# The first Poole–Frenkel correction to space-charge-limited current

**The statement.** A film of thickness $t$ and static permittivity $\varepsilon$ carries a steady drift current of one kind of carrier. The mobility is $u=u_0\exp(g\sqrt F)$, where $F$ is the magnitude of the field, and the field vanishes at the injecting contact. At voltage $V$ the current density is

$$J=\frac98\,\varepsilon u_0\frac{V^2}{t^3}\left[1+c\,g\sqrt{\frac Vt}+O\!\left(\frac{g^2V}{t}\right)\right],\qquad c=\frac{24}{35}\sqrt{\frac32}. \tag{1}$$

Numerically, $c$ = 0.840.

## Comments on the starting equations

**Signs and coordinates.** The film is planar, with the injecting contact at $x=0$ and the collecting contact at $x=t$. Units are SI and $q$ is the elementary charge. The symbols $F$, $J$ and $V$ denote magnitudes, so the equations are the same for electrons and holes. The voltage is the drop across the film itself, $V=\int_0^tF\,dx$.

**Which carriers the mobility refers to.** Let $n$ be the density of all injected carriers, free and trapped, and let the film be neutral without them. Gauss's law and the drift law read

$$\varepsilon\frac{dF}{dx}=qn,\qquad J=qnuF.$$

The same $n$ stands in both, so $u$ is an average over free and trapped carriers. In the steady state, charge conservation makes $J$ independent of $x$.

**Where the square root comes from.** Take a trap that is neutral when filled and attracts the carrier with one elementary charge when empty. A fixed background charge compensates the empty traps. In a field that is uniform on the scale of the escape path, a carrier at distance $r$ from the trap, along the direction of the electric force, has the energy

$$U(r)=-\frac{q^2}{4\pi\varepsilon_{\rm op}r}-qFr.$$

The high-frequency permittivity $\varepsilon_{\rm op}$ appears on the premise that the lattice does not follow the escape. The maximum of $U$ lies at $r_m=\sqrt{q/(4\pi\varepsilon_{\rm op}F)}$. The two terms are equal there, and together they lower the barrier by $\sqrt{q^3F/(\pi\varepsilon_{\rm op})}$.

The Poole–Frenkel premise is that the emission rate grows by the Boltzmann factor of this lowering while capture is unaffected. For sparsely filled traps in local balance with the free carriers at temperature $T$, the ratio of free to trapped density is then

$$\theta=\theta_0e^{g\sqrt F},\qquad g=\frac1{k_BT}\sqrt{\frac{q^3}{\pi\varepsilon_{\rm op}}}. \tag{2}$$

If free carriers have a constant mobility $\mu$ and trapped ones do not move, $u=\mu\theta/(1+\theta)$. The limit $\theta\ll1$ gives the mobility law of the statement, with $u_0=\mu\theta_0$.

**The problem to be solved.** Eliminating $n$ leaves one first-order equation with two conditions:

$$J=\varepsilon u_0\,e^{g\sqrt F}F\frac{dF}{dx},\qquad F(0)=0,\qquad\int_0^tF\,dx=V. \tag{3}$$

The first condition fixes the integration constant and the second fixes $J$.

**What has to be small.** The coefficient $g$ has a dimension, so an expansion in $g$ needs a field to compare it with. Define

$$\xi=\frac xt,\qquad f=\frac{Ft}{V},\qquad y=g\sqrt{\frac Vt},\qquad R=\frac J{J_0},\qquad J_0=\frac98\,\varepsilon u_0\frac{V^2}{t^3}.$$

With a prime for $d/d\xi$, problem (3) becomes

$$e^{y\sqrt f}f f'=\frac98R,\qquad f(0)=0,\qquad\int_0^1f\,d\xi=1. \tag{4}$$

The single parameter left is $y$. Low bias therefore means $y\ll1$, or $V\ll V_g$ with $V_g=t/g^2$, and statement (1) is the claim that $R=1+cy+O(y^2)$.

## First derivation: integrate over the field, then eliminate it

**The field can serve as the coordinate.** For $J>0$, equation (3) makes $F$ rise strictly with $x$. Each field value thus labels one plane of the film, and

$$dx=\frac{\varepsilon u_0}{J}\,Fe^{g\sqrt F}\,dF.$$

Call the unknown field at the collecting contact $F_t$. The thickness is $\int dx$ and the voltage is $\int F\,dx$, so

$$t=\frac{\varepsilon u_0}{J}\int_0^{F_t}Fe^{g\sqrt F}dF,\qquad V=\frac{\varepsilon u_0}{J}\int_0^{F_t}F^2e^{g\sqrt F}dF. \tag{5}$$

The contact condition has entered as the lower limit. The profile $F(x)$ is not needed in what follows.

**Removing the root from the exponent.** Substitute $F=F_tv^2$, so that $dF=2F_tv\,dv$, and put $s=g\sqrt{F_t}$. Then

$$t=\frac{\varepsilon u_0}{J}\,\frac{F_t^2}{2}A(s),\qquad V=\frac{\varepsilon u_0}{J}\,\frac{F_t^3}{3}B(s), \tag{6}$$

where two functions have been normalised to $A(0)=B(0)=1$:

$$A(s)=4\int_0^1v^3e^{sv}dv,\qquad B(s)=6\int_0^1v^5e^{sv}dv.$$

Repeated integration by parts gives

$$A=\frac4{s^4}\left[e^s(s^3-3s^2+6s-6)+6\right],$$

$$B=\frac6{s^6}\left[e^s(s^5-5s^4+20s^3-60s^2+120s-120)+120\right].$$

**Two quotients do the elimination.** In (6), the cube of $t$ and the square of $V$ both contain $F_t^6$, which cancels in their quotient:

$$\frac{t^3}{V^2}=\frac{\varepsilon u_0}{J}\,\frac98\,\frac{A^3}{B^2}.$$

The plain quotient cancels $J$ instead and gives $V/t=\tfrac23F_tB/A$. In the scaled variables these two relations are

$$R=\frac{A(s)^3}{B(s)^2},\qquad y=s\sqrt{\frac23\,\frac{B(s)}{A(s)}}. \tag{7}$$

This pair solves (3) in parametric form, with no expansion made. At $g=0$ it gives $J=J_0$, the Mott–Gurney law, and $F_t=\tfrac32(V/t)$.

**Each voltage has one current.** By (5), $V/t$ is the mean of $F$ over the interval from $0$ to $F_t$ with the positive weight $Fe^{g\sqrt F}$. Raising $F_t$ adds weight above the existing mean, so $V/t$ rises strictly with $F_t$. Moreover $dF/dx$ falls as $F$ grows, so the profile is concave and $F_t/2\le V/t\le F_t$. Hence every $y>0$ belongs to one value of $s$, which lies between $y$ and $\sqrt2\,y$.

**The origin of 24/35.** Expanding the exponential under the integrals and integrating term by term gives

$$A=\sum_{k=0}^\infty\frac{4s^k}{k!\,(k+4)}=1+\frac45s+\frac13s^2+\dots,$$

$$B=\sum_{k=0}^\infty\frac{6s^k}{k!\,(k+6)}=1+\frac67s+\frac38s^2+\dots$$

The first relation in (7) then yields

$$R=1+\left(3\cdot\frac45-2\cdot\frac67\right)s+O(s^2)=1+\frac{24}{35}s+O(s^2).$$

**The origin of the factor $\sqrt{3/2}$.** The variable $s$ contains the field at the collecting contact, whereas $y$ contains the mean field. The second relation in (7) gives $s=\sqrt{3/2}\,y+O(y^2)$. Since $s$ first appears in a term that is already of first order, this leading relation suffices:

$$R=1+\frac{24}{35}\sqrt{\frac32}\;y+O(y^2).$$

This is statement (1).

**The size of the next term.** Logarithms turn the powers in (7) into sums. From the two series,

$$\ln A=\frac45s+\frac1{75}s^2+O(s^3),\qquad\ln B=\frac67s+\frac3{392}s^2+O(s^3),$$

$$\ln R=3\ln A-2\ln B=\frac{24}{35}s+\left(\frac1{25}-\frac3{196}\right)s^2+O(s^3).$$

Put $z=\sqrt{3/2}\,y$. Then $z=s\sqrt{B/A}=s+s^2/35+O(s^3)$, with the inverse $s=z-z^2/35+O(z^3)$. The coefficient of $z^2$ in $\ln R$ becomes $\frac1{25}-\frac3{196}-\frac{24}{35}\cdot\frac1{35}=\frac1{196}$, so

$$\ln R=cy+\frac3{392}y^2+O(y^3). \tag{8}$$

In $R$ itself the coefficient of $y^2$ is $c^2/2+3/392$ = 0.360, while in $\ln R$ it is 0.00765. The forms $1+cy$ and $e^{cy}$ agree to first order, but the leading error of the exponential form is smaller by a factor of 47.1.

## Second derivation: perturb the profile and demand solvability

**A different unknown.** This route starts again from (4) and uses none of the relations (5) to (8). It keeps position as the coordinate, holds the voltage fixed, and asks what change of current is compatible with a small change of mobility.

**The unperturbed film.** At $y=0$, equation (4) reads $(f^2)'=\tfrac94R$. With $f(0)=0$ this gives $f=\tfrac32\sqrt{R\xi}$, whose integral over the film is $\sqrt R$. The voltage condition sets $R=1$, and so

$$f_0=\frac32\sqrt\xi,\qquad f_0f_0'=\frac98.$$

**The linearised equation.** Let the mobility change by a small fraction that may vary across the film, and expand field and current in the same small parameter $\lambda$:

$$\frac u{u_0}=1+\lambda m(\xi)+\dots,\qquad f=f_0+\lambda f_1+\dots,\qquad R=1+\lambda R_1+\dots$$

For the Poole–Frenkel law, $\lambda=y$ and $m=\sqrt{f_0}$. The unperturbed field belongs in $m$ because the exponent $y\sqrt f$ already carries one factor $y$, so $f_1$ changes it at second order.

Insert the expansions in $(u/u_0)ff'=\tfrac98R$. The terms of first order are $f_0f_1'+f_1f_0'+mf_0f_0'=\tfrac98R_1$, or

$$(f_0f_1)'=\frac98\,(R_1-m). \tag{9}$$

**Two conditions accompany it.** The square of the field is $f^2=f_0^2+2\lambda f_0f_1+\dots$, and it must vanish at the injecting contact. The voltage is already used up by $f_0$. Therefore

$$f_0f_1\to0\ \text{ as }\ \xi\to0,\qquad\int_0^1f_1\,d\xi=0. \tag{10}$$

A first-order equation has one free constant, so the two conditions (10) restrict the right-hand side of (9). That restriction determines $R_1$.

**Finding the restriction without solving for the field.** Multiply (9) by a function $w(\xi)$, still to be chosen, and integrate by parts:

$$\Big[wf_0f_1\Big]_0^1-\int_0^1w'f_0f_1\,d\xi=\frac98\int_0^1w\,(R_1-m)\,d\xi.$$

The boundary term at $\xi=0$ vanishes by the first condition in (10), provided $w$ is bounded. The term at $\xi=1$ vanishes if $w(1)=0$. The integral on the left vanishes by the second condition if $w'f_0$ is constant. These requirements make $w$ proportional to $1-\sqrt\xi$, whose integral is $1/3$. With $w$ normalised to unit area, and the left side now zero,

$$R_1=\int_0^1w(\xi)\,m(\xi)\,d\xi,\qquad w(\xi)=3\left(1-\sqrt\xi\right). \tag{11}$$

To first order, the fractional change of current is a weighted mean of the fractional change of mobility. A uniform change, $m=1$, gives $R_1=1$, in agreement with $J_0\propto u_0$.

**The coefficient.** For $m=\sqrt{f_0}=\sqrt{3/2}\;\xi^{1/4}$, equation (11) gives

$$R_1=3\sqrt{\frac32}\int_0^1\left(\xi^{1/4}-\xi^{3/4}\right)d\xi=3\sqrt{\frac32}\left(\frac45-\frac47\right)=\frac{24}{35}\sqrt{\frac32}.$$

This is statement (1) again.

**Why the weight favours the injecting side.** At fixed current, a thin slice of higher mobility holds less charge. By (9) it lowers $f^2$ by the same amount at every point between itself and the collecting contact, and thus lowers $f$ there in proportion to $1/f_0$. The voltage saved is proportional to $\int_\xi^1d\xi'/f_0(\xi')$, and so to $1-\sqrt\xi$. A slice at the collecting contact has no film beyond it and saves nothing. The half of the film next to the injecting contact carries 79.3 % of the total weight.

**Why the coefficient is below 1.** Putting the mobility at the mean field $V/t$ into the Mott–Gurney law would give the coefficient 1. Averaging $\sqrt{f_0}$ with uniform weight would give $\tfrac45\sqrt{3/2}$ = 0.980. The weight (11) emphasises the region where the field is lowest and brings the value down to 0.840. To first order the film conducts as if its mobility were uniform and evaluated at the field $c^2V/t$, which is 0.705 times the mean field.

**The field correction exists.** Integrating (9) from the contact with $R_1=c$ and dividing by $f_0$ gives

$$f_1=\frac34\sqrt{\frac32}\left(\frac{24}{35}\,\xi^{1/2}-\frac45\,\xi^{3/4}\right). \tag{12}$$

The bracket integrates to $16/35-16/35=0$, so both conditions (10) hold. The correction changes sign at $\xi=(6/7)^4$ = 0.540. The field rises on the injecting side of this plane and falls on the collecting side.

**A second point of contact between the routes.** Equation (12) gives $f_1(1)=-\tfrac3{35}\sqrt{3/2}$. The first route gives $f(1)=\tfrac32(A/B)=\tfrac32-\tfrac3{35}s+O(s^2)$, which is the same result because $s=\sqrt{3/2}\,y$ to this order. By Gauss's law the injected charge per area is $\varepsilon F_t$, so

$$Q=\frac{3\varepsilon V}{2t}\left[1-\frac2{35}\sqrt{\frac32}\;y+O(y^2)\right].$$

At a given voltage, the first correction raises the current while it reduces the stored charge.

## What each route assumes

**Premises of both.** Both routes solve (3). They share its planar geometry, steady state, uniform permittivity and temperature, single kind of carrier, and neutrality without injection. They also share transport by drift alone, a mobility set by the local field, and zero field at the injecting contact. Neither uses the value of $g$ in (2), so (1) holds for any mobility of the stated form under these premises.

**Premises of the first route.** The integrals (5) assume a positive mobility that depends on position through $F$ alone. A trap density varying with depth would put $x$ into $u_0$, and (5) would no longer follow. In return, (7) holds for every $y>0$. This route also proves that the expansion exists. The functions $A$ and $B$ are entire and equal 1 at $s=0$, and $dy/ds$ is nonzero there. By the inverse function theorem, $R$ is analytic near $y=0$, and its power series has a nonzero radius of convergence.

**Premises of the second route.** This route assumes that field and current can be expanded in $\lambda$, and it supplies no remainder. The delicate place is the injecting contact, where $f_0$ vanishes and the expansion of $\sqrt f$ needs $y|f_1|\ll f_0$. Equation (12) shows that $f_1/f_0$ is a constant plus a multiple of $\xi^{1/4}$. The ratio is bounded across the film, so the first-order solution meets this requirement for small $y$.

Separability is not assumed, and (11) applies to any bounded $m(\xi)$. For a mobility $u_0(1+aF^p)$ with $p>0$, take $\lambda=a(V/t)^p$ and $m=f_0^{\,p}$. Then

$$R_1=\left(\frac32\right)^p\frac{6}{(p+2)(p+3)},$$

which returns $c$ at $p=1/2$. For a finite free fraction, $u=\mu\theta/(1+\theta)$ has the zero-field value $\mu\theta_0/(1+\theta_0)$ and gives $m=\sqrt{f_0}/(1+\theta_0)$. The coefficient is then $c/(1+\theta_0)$.

**What the contact premise demands.** Allow a contact field with $f(0)^2=b$, at $g=0$. Then $f^2=b+\tfrac94R\xi$, and the voltage condition becomes

$$\frac8{27R}\left[\left(b+\frac94R\right)^{3/2}-b^{3/2}\right]=1.$$

For small $b$ this gives $R=1-\tfrac43b+O(b^{3/2})$. A contact field lowers the current, and its leading effect is small beside the term $cy$ when $b\ll y$.

**What the drift premise demands.** In the drift solution the free density is $n_f=J/(q\mu F)$. With the Einstein relation $D=\mu k_BT/q$, the omitted diffusion current $qD\,|dn_f/dx|$, divided by $J$, is

$$\delta(x)=\frac{k_BT}{q}\,\frac1{F^2}\frac{dF}{dx}.$$

By (3) this ratio is proportional to $1/(uF^3)$. It diverges at the injecting contact and falls to its least value at the collecting contact, where (6) gives

$$\delta_t=\frac{k_BT}{3qV}\,B(s)\,e^{-s}. \tag{13}$$

A small $\delta_t$ is thus a necessary condition for the drift solution to be self-consistent anywhere in the film. Introduce the length $r_c=q^2/(4\pi\varepsilon_{\rm op}k_BT)$, in terms of which (2) reads $g^2=4r_cq/(k_BT)$. Then

$$\delta_t\,y^2=\frac{4r_c}{3t}\,B(s)\,e^{-s}.$$

The factor $Be^{-s}$ tends to 1 at low bias. With the Poole–Frenkel value of $g$, the conditions $y\ll1$ and $\delta_t\ll1$ can therefore hold together only if $t\gg r_c$.

## A model gate oxide

**Parameters.** A model film of thickness 40 nm at 450 K stands in for an HfO₂ layer. Its assumed parameters are a static relative permittivity of 20, a high-frequency relative permittivity of 4, and a mobility $u_0$ of 10⁻⁹ cm²/(V s). The results belong to this model and are not properties of HfO₂.

Equation (2) gives $1/g^2$ = 1.04 × 10⁴ V/cm. Hence $V_g$ = 41.8 mV, to be compared with $k_BT/q$ = 38.8 mV. The length $r_c$ is 9.28 nm, and $4r_c/(3t)$ = 0.309.

**Values.** For each voltage, $s$ is found from the second relation in (7). The first relation then gives $R$, the current density is $J=RJ_0$, and (13) gives $\delta_t$.

| $V$ (V) | $y$ | $1+cy$ | $e^{cy}$ | $R$ from (7) | $J$ (A/cm²) | $\delta_t$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.489 | 1.41 | 1.51 | 1.51 | 4.70 × 10⁻⁹ | 1.19 |
| 0.04 | 0.979 | 1.82 | 2.27 | 2.29 | 1.14 × 10⁻⁷ | 0.276 |
| 0.2 | 2.19 | 2.84 | 6.28 | 6.50 | 8.10 × 10⁻⁶ | 0.0470 |
| 1 | 4.89 | 5.11 | 60.9 | 71.2 | 0.00222 | 0.00707 |

**Reading the first row.** At 0.01 V the linear form falls short of the solution of (3) by 6.6 %. However, $\delta_t$ exceeds 1, so the omitted diffusion current, evaluated on the drift solution, exceeds the drift current throughout the film. This row checks the expansion of (3), but it does not satisfy the drift premise behind (3).

**Reading the last row.** At 1 V the ratio $\delta_t$ has fallen to 0.0071, but $y$ exceeds 1 and the linear form is too small by a factor of 14. The form $e^{cy}$, with the same coefficient, is low by 14 %. Keeping both terms of (8) gives a value that is high by 2.7 %. In this model film, at 0.2 V and 1 V, where $\delta_t$ is small, $cy$ still gives the main part of $\ln(J/J_0)$.

Compared with the full solution (7), the form $e^{cy}$ stays close over the whole plotted range of voltage, while $1+cy$ falls far below it beyond $V_g$ = 41.8 mV. The curves show $R=J/J_0$ for the model film of thickness 40 nm at 450 K. All three merge at low bias, but to the left of the line $\delta_t=1$ the omitted diffusion current exceeds the drift current throughout the film.

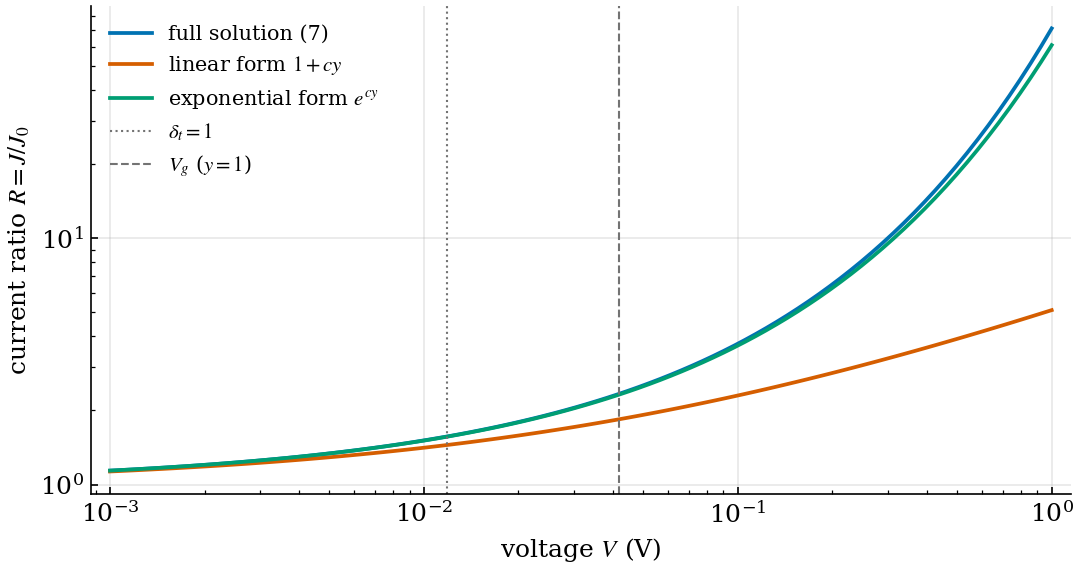

